A group wants polarization-entangled photon pairs from InGaAs dots on GaAs (001). For that, the two bright exciton levels should coincide to within roughly the radiative width, estimated at 0.7 µeV. The dots come with a heavy–light hole coupling $B$ anywhere between 1.0 and 1.5 meV, and the planned strain actuator can only raise $B$, by at most 0.5 meV. The open question is how elongated to grow them. Nasrin and Tevita have the levels of a model dot: a Gaussian envelope with an in-plane rms width of 3 nm before stretching, light holes 30 meV above heavy holes, and electron–hole exchange included.

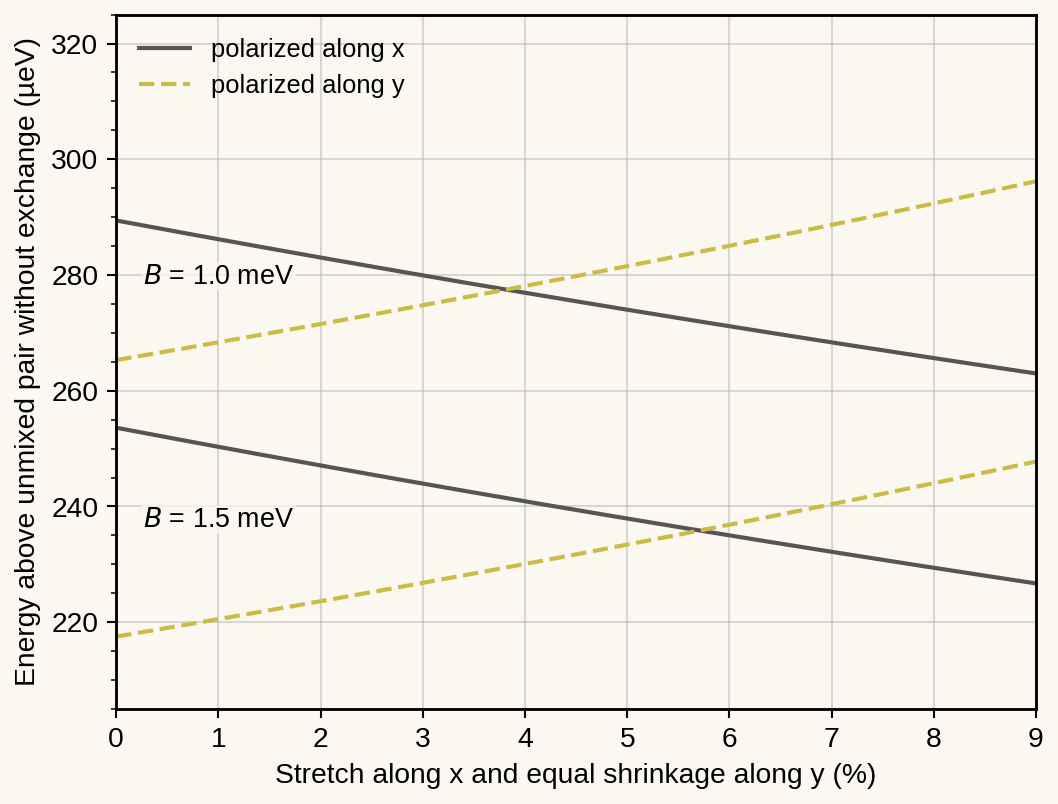

**Tevita:** The actuator works in the wrong direction. Look at the left edge. The two upper lines are about 24 µeV apart, the two lower ones about 36. More mixing means more splitting.

**Nasrin:** I read the reverse. Go to the grid line at 6%. The upper pair is about 14 µeV apart there, the lower pair about 2. More mixing nearly closes the gap.

**Tevita:** Then mixing does one thing to a round dot and another to a stretched one?

**Nasrin:** Check which line is on top at each of our two places. Then give the gap a sign, dashed minus solid, and repeat both subtractions.

**Tevita:** The gap changes by −12 µeV at the left edge. At 6% it is −12 again. And at the right edge, 33 becomes 21. So it's the same step everywhere, and we were only starting from different sides of zero.

**Nasrin:** Yes. Half a meV of $B$ shifts the signed gap by −12 µeV, so 24 µeV per meV. Stretching pushes the other way: 38 µeV between 0 and 6%, or 6.3 µeV per percent. Over this range the two contributions simply add, as closely as we can read them.

**Tevita:** The stretch I understand. For the exciton polarized along the long axis, the transition charges are smaller and lie farther apart, so its exchange energy drops. What does $B$ do?

**Nasrin:** It adds some light hole, which strengthens the $x$ dipole and weakens the $y$ dipole. Exchange energy goes as the dipole squared, so $x$ gains on $y$.

**Tevita:** Gains, yet both lines drop when $B$ goes up.

**Nasrin:** That's ordinary level repulsion from the light holes, about $-B^2/\Delta$ with $\Delta = 30$ meV. Going from 1.0 to 1.5 meV gives $(2.25-1.00)/30 = 0.042$ meV. Compare the heights of the two crossings.

**Tevita:** About 278 and 236 µeV, so 42 µeV. The whole pair sinks by that much, and it costs us nothing, because only the difference matters for entanglement.

**Nasrin:** Now choose the stretch.

**Tevita:** I would have gone halfway between the crossings. No dot in the batch would then start with more than about 6 µeV of splitting.

**Nasrin:** That's the right choice if you have no actuator. With ours, which dots could you repair?

**Tevita:** Raising $B$ lowers dashed relative to solid, so a dot has to start with dashed on top. Halfway between, the 1.0 meV dots do. The 1.5 meV dots are already past zero, and the actuator would drive them farther away. So the stretch must be at least that of the lower crossing.

**Nasrin:** And at most?

**Tevita:** At the lower crossing, a 1.0 meV dot starts 12 µeV apart and needs the full 0.5 meV. Any farther right and it runs out of range. So there is exactly one value, straight down from the lower crossing to the axis.

**Nasrin:** With no margin for growth. Suppose the stretch scatters by ±1%.

**Tevita:** Then I aim 1% to the right of that crossing, so that the least stretched dots still land on it. The most stretched ones sit 2% beyond. That adds $2 \times 6.3 \approx 13$ µeV to the 12, so 25 µeV in all, and at 24 µeV per meV the actuator needs a range of about 1.0 meV. That assumes the same step continues above $B = 1.5$ meV.

**Nasrin:** So a 1% growth tolerance doubles the actuator range. What about its resolution?

**Tevita:** $0.7/24 \approx 0.03$ meV. Growth alone would have to hit the stretch to $0.7/6.3 \approx 0.11\%$, which is 0.003 nm on a 3 nm width. No grower can promise that. Growth selects the side, and the actuator finds the zero.

**Nasrin:** Two things to settle before you order anything. First, the 30 meV is deliberately small. What moves the gap is $B/\Delta$, and strong compressive strain could put $\Delta$ near 150 meV. For the same $B$, the step per meV and the stretch at each crossing would both be about five times smaller. The growth scatter would not shrink.

**Tevita:** Then the lower crossing moves to about 1.1%, and I aim at 2.1%. But the same 13 µeV from scatter, at only 5 µeV per meV, pushes the actuator range to about 3 meV. So we first grow test dots at several stretches and measure their gaps against actuator voltage. And the second?

**Nasrin:** The lines cross because the model dot has mirror planes along $x$ and $y$, which forbid any coupling between the two states. Random alloying breaks those mirrors, and then one control leaves a minimum gap.

**Tevita:** Then the test dots set the order: a stretch 1% beyond the point where the last untuned dots swap their $x$ and $y$ levels, and an actuator that can close the widest gap this leaves. If they behave like the figure, that means 6.7% and 1.0 meV of range in steps of 0.03. Either way, we add a second strain axis along the diagonal to remove what the first one leaves.